Dear colleague,

**The question.** A disordered two-dimensional semiconductor lies under a metal film, in the arrangement of MoS$_2$ under Ni. Its contact resistance $R_c$ is known for one long and one short contact. How does $R_c$ respond, in sign and in size, when

1. the backscattering length under the metal is halved,
2. the length for transfer into the metal is doubled,
3. the electron density is made four times as large,
4. changes 1 and 3 are made together,
5. the far end, reflecting until now, is joined to the metal?

Each change starts from the original contact, and all parameters not named in it stay fixed.

The numbers belong to a model system, not to MoS$_2$ or Ni as materials. I assume a backscattering length $\lambda=$ 8 nm, a transfer length $\lambda_c=$ 400 nm, a density $n=$ 10¹³ cm$^{-2}$ and 2 equivalent circular valleys with spin degeneracy. The long contact has $L_c=$ 120 nm and the short one $L_c=$ 20 nm.

## The result we need

Let $x=0$ be the far end of the contact and $x=L_c$ the edge where the channel begins. Electrons moving towards the channel have electrochemical potential $\mu_+$, and those moving away from it $\mu_-$. With $e>0$ and the metal at $\mu_m$, define $V_\pm=(\mu_\pm-\mu_m)/e$.

The premises are linear response at zero temperature, incoherent scattering, and the same $M$ spin-degenerate modes under the metal and in the channel, with no reflection at the edge. Per unit length, a carrier is turned back with probability $1/\lambda$ and enters the metal with probability $1/\lambda_c$. The metal feeds both directions equally, so that transfer vanishes at $V_\pm=0$. Then

$$V_+'=-\frac{V_+-V_-}{\lambda}-\frac{V_+}{\lambda_c},\qquad V_-'=\frac{V_--V_+}{\lambda}+\frac{V_-}{\lambda_c}.$$

With the mean $V=(V_++V_-)/2$ and the difference $J=V_--V_+$, the sum and difference of these equations give

$$V'=\left(\frac{1}{2\lambda_c}+\frac1\lambda\right)J,\qquad J'=\frac{2V}{\lambda_c}.$$

The current flowing from the channel into the contact, counted as $e$ times the electron flux, is $I=GJ$ with $G=2e^2M/h$. Eliminating $J$ gives $V''=q^2V$, where

$$q^2=\frac{1}{\lambda_c^2}+\frac{2}{\lambda_c\lambda}=\frac{b^2}{\lambda_c^2},\qquad b=\sqrt{1+\frac{2\lambda_c}{\lambda}}.$$

A reflecting far end means $J(0)=0$. Hence $V=V_0\cosh qx$ and $J=(2V_0/b)\sinh qx$. I define $R_c=V(L_c)/I(L_c)$, which gives

$$R_c=\frac{h}{4e^2M}\,\sqrt{1+\frac{2\lambda_c}{\lambda}}\;\coth(qL_c).$$

This definition fits a two-contact device. In the uncovered channel there is no transfer, so $J$ is constant and $V'=J/\lambda_{ch}$, where $\lambda_{ch}$ is the backscattering length there. A channel of length $L$ between two equal contacts therefore has total resistance $2R_c+L/(G\lambda_{ch})$.

In the diffusive limit, $\lambda/\lambda_c\to0$ at fixed $L_c/L_T$, the leading form is

$$R_c\to\frac{h}{4e^2M}\sqrt{\frac{2\lambda_c}{\lambda}}\,\coth\frac{L_c}{L_T},\qquad L_T=\sqrt{\frac{\lambda\lambda_c}{2}}.$$

For our model $L_T=$ 40 nm. The long contact exceeds this length and the short one falls below it.

## Prediction by reasoning

**The two starting points.** In the long contact the current has passed into the metal before it reaches the far end. Here $\coth(L_c/L_T)$ is close to 1 and $R_c\propto M^{-1}\sqrt{\lambda_c/\lambda}$.

In the short contact $V$ varies little along $x$. The metal then collects the current $2GVL_c/\lambda_c$, which gives a resistance $\lambda_c/(2GL_c)$ without any $\lambda$ in it. Disorder enters through the lateral flow. Since the current grows linearly from zero at the far end, its dissipation carries the average of $(x/L_c)^2$, which is $1/3$. This adds one third of the covered sheet's resistance $L_c/(G\lambda)$:

$$R_c\approx\frac{1}{2G}\left(\frac{\lambda_c}{L_c}+\frac{2L_c}{3\lambda}\right).$$

**1. More disorder.** $R_c$ rises in both contacts. In the long one the factor should be near $\sqrt2$. In the short one only the second term doubles, and the estimate is a factor 1.08.

**2. Weaker transfer.** $R_c$ rises again. The long contact should give about $\sqrt2$, because the current spreads over a greater length and so recovers part of the loss. The short contact has no spare length. Its first term doubles, and the estimate is 1.92.

**3. Higher density.** For circular valleys $n=g_vk_F^2/(2\pi)$, and the number of modes per width $W$ is $M/W=g_vk_F/\pi$. Therefore

$$\frac{M}{W}=\sqrt{\frac{2g_vn}{\pi}}.$$

Four times the density gives twice the modes. With $\lambda$ and $\lambda_c$ fixed, $R_c$ halves at either contact length.

**4. Higher density and more disorder.** The two effects oppose each other. Since $M$ enters $R_c$ through the prefactor alone, the factors multiply. The density should win in both contacts, with factors near $1/\sqrt2$ in the long one and 0.538 in the short one.

**5. Far end joined to the metal.** A new outlet lowers $R_c$. In the long contact the potential at the far end is smaller than that at the edge by $1/\cosh(L_c/L_T)$, and a disturbance made there is attenuated by the same factor on its way back. The relative reduction should therefore be about $1/\cosh^2(L_c/L_T)$.

In the short contact, first ignore transfer through the film. Carriers cross the length $L_c$ and leave at the end, where none are reflected. Then $V_+(0)=0$, so $V(0)=J/2$, and $V(L_c)=J(1/2+L_c/\lambda)$. The resistance is

$$\frac{1}{2G}\left(1+\frac{2L_c}{\lambda}\right).$$

Compared with the estimate for the reflecting end, this is a factor 0.277. The film still takes current, so the true factor should be lower.

## Calculation

Changes 1 to 4 follow by inserting the new parameters into the full formula for $R_c$. Change 5 needs a new boundary condition. A metal that absorbs all arriving carriers and emits at $\mu_m$ sets $V_+(0)=0$, that is, $V(0)=J(0)/2$. The solution of the same equations is then, up to a common factor,

$$V=\cosh qx+b\sinh qx,\qquad J=\frac{2}{b}\left(\sinh qx+b\cosh qx\right).$$

With $t=\tanh(qL_c)$, the resistance to the film and end metal together is

$$R_c^{\rm end}=\frac{h}{4e^2M}\,\frac{b(1+bt)}{b+t},\qquad
1-\frac{R_c^{\rm end}}{R_c}=\frac{b}{b+t}\,\frac{1}{\cosh^2(qL_c)}.$$

The right-hand side of the second equation is positive, which proves the predicted sign for every contact length. It also contains the square of the attenuation used in the reasoning.

Before any change, the width-normalised resistances $R_cW$ are 182.6 Ω µm for the long contact and 391.6 Ω µm for the short one. The diffusive form gives 181.7 Ω µm for the long contact. Shortening the contact has thus raised the resistance by a factor 2.14.

The table gives the factor by which each change multiplies $R_c$.

| Change | Long, predicted | Long, calculated | Short, predicted | Short, calculated |
|---|---|---|---|---|
| 1. $\lambda$ halved | 1.41 | 1.40 | 1.08 | 1.07 |
| 2. $\lambda_c$ doubled | 1.41 | 1.44 | 1.92 | 1.92 |
| 3. $n$ four times as large | 0.500 | 0.500 | 0.500 | 0.500 |
| 4. Changes 1 and 3 | 0.707 | 0.702 | 0.538 | 0.537 |
| 5. Far end joined to metal | 0.990 | 0.991 | 0.277 | 0.250 |

The first row shows the difference between the two contacts. Halving $\lambda$ raises $R_c$ by 40.5 % in the long contact and by 7.33 % in the short one. The last row shows the opposite order: joining the far end removes 0.87 % of the long contact's resistance and 75.0 % of the short one's.

How do these responses pass from the short contact to the long one? The plot shows the calculated factors for changes 1, 2 and 5 against $L_c$, each starting from $\lambda=$ 8 nm and $\lambda_c=$ 400 nm. As the contact lengthens, the factor for halved $\lambda$ rises from near 1 and that for doubled $\lambda_c$ falls from near 2 until both are close to $\sqrt2$, while joining the far end gradually loses its effect.

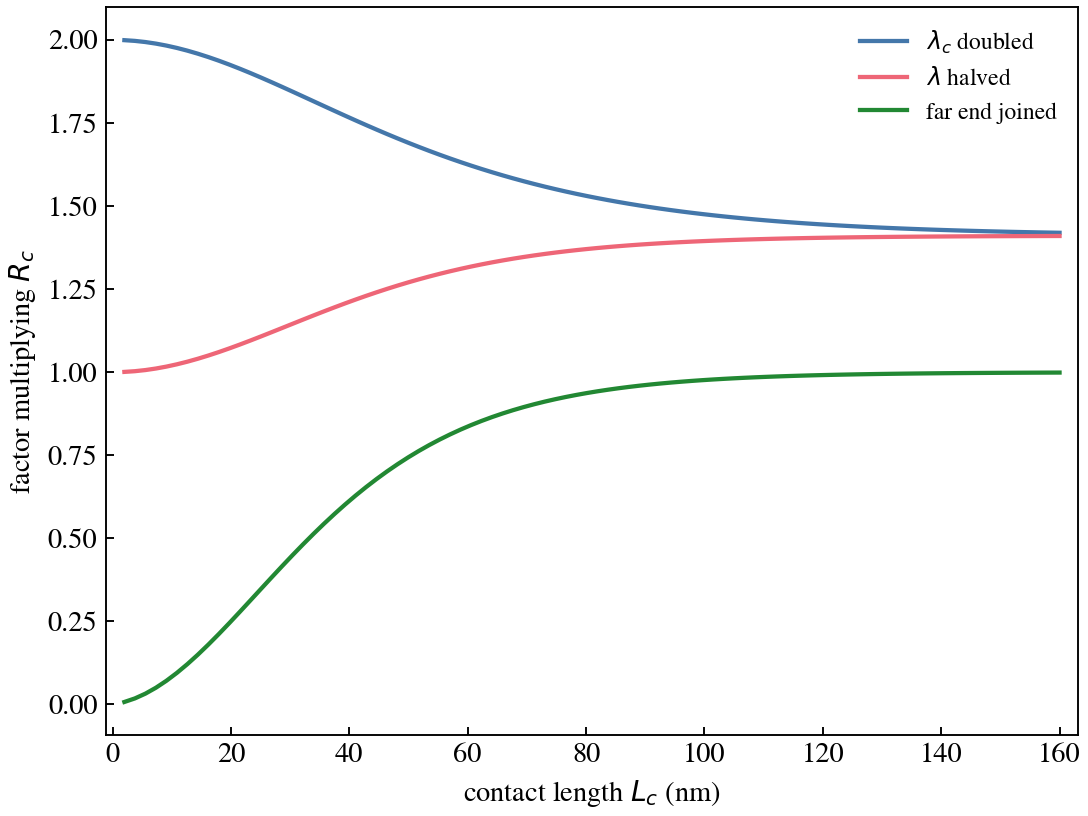

## Small changes at any contact length

For small changes with the reflecting end, logarithmic derivatives give the sign and size together. Let

$$z=qL_c,\qquad g=\frac{2z}{\sinh 2z},\qquad \tau=\frac{2\lambda_c}{\lambda+2\lambda_c}.$$

Differentiating the full result gives

$$\frac{\partial\ln R_c}{\partial\ln\lambda}=-\frac{\tau}{2}(1-g),\qquad
\frac{\partial\ln R_c}{\partial\ln\lambda_c}=\frac{\tau}{2}+g\left(1-\frac{\tau}{2}\right),$$

$$\frac{\partial\ln R_c}{\partial\ln L_c}=-g,\qquad
\frac{\partial\ln R_c}{\partial\ln M}=-1.$$

Since $\sinh 2z>2z$ for $z>0$, $g$ lies between 0 and 1, and so does $\tau$. The signs are therefore fixed: $R_c$ falls when $\lambda$, $L_c$ or $M$ grows, and rises when $\lambda_c$ grows.

In the diffusive limit $\tau\to1$. The exponent of $\lambda$ then runs from $-1/2$ in a long contact to 0 in a short one, while that of $\lambda_c$ runs from $1/2$ to 1. For the model's original parameters the full formula gives exponents of $\lambda$ equal to −0.481 and −0.0745 in the long and short contacts.

In the diffusive limit, in a contact much shorter than $L_T$, a small relative increase of $\lambda_c$ passes almost fully into $R_c$, while a small relative decrease of $\lambda$ hardly enters. In a contact much longer than $L_T$, the two have equal weight in this limit, and $R_c$ alone cannot tell them apart.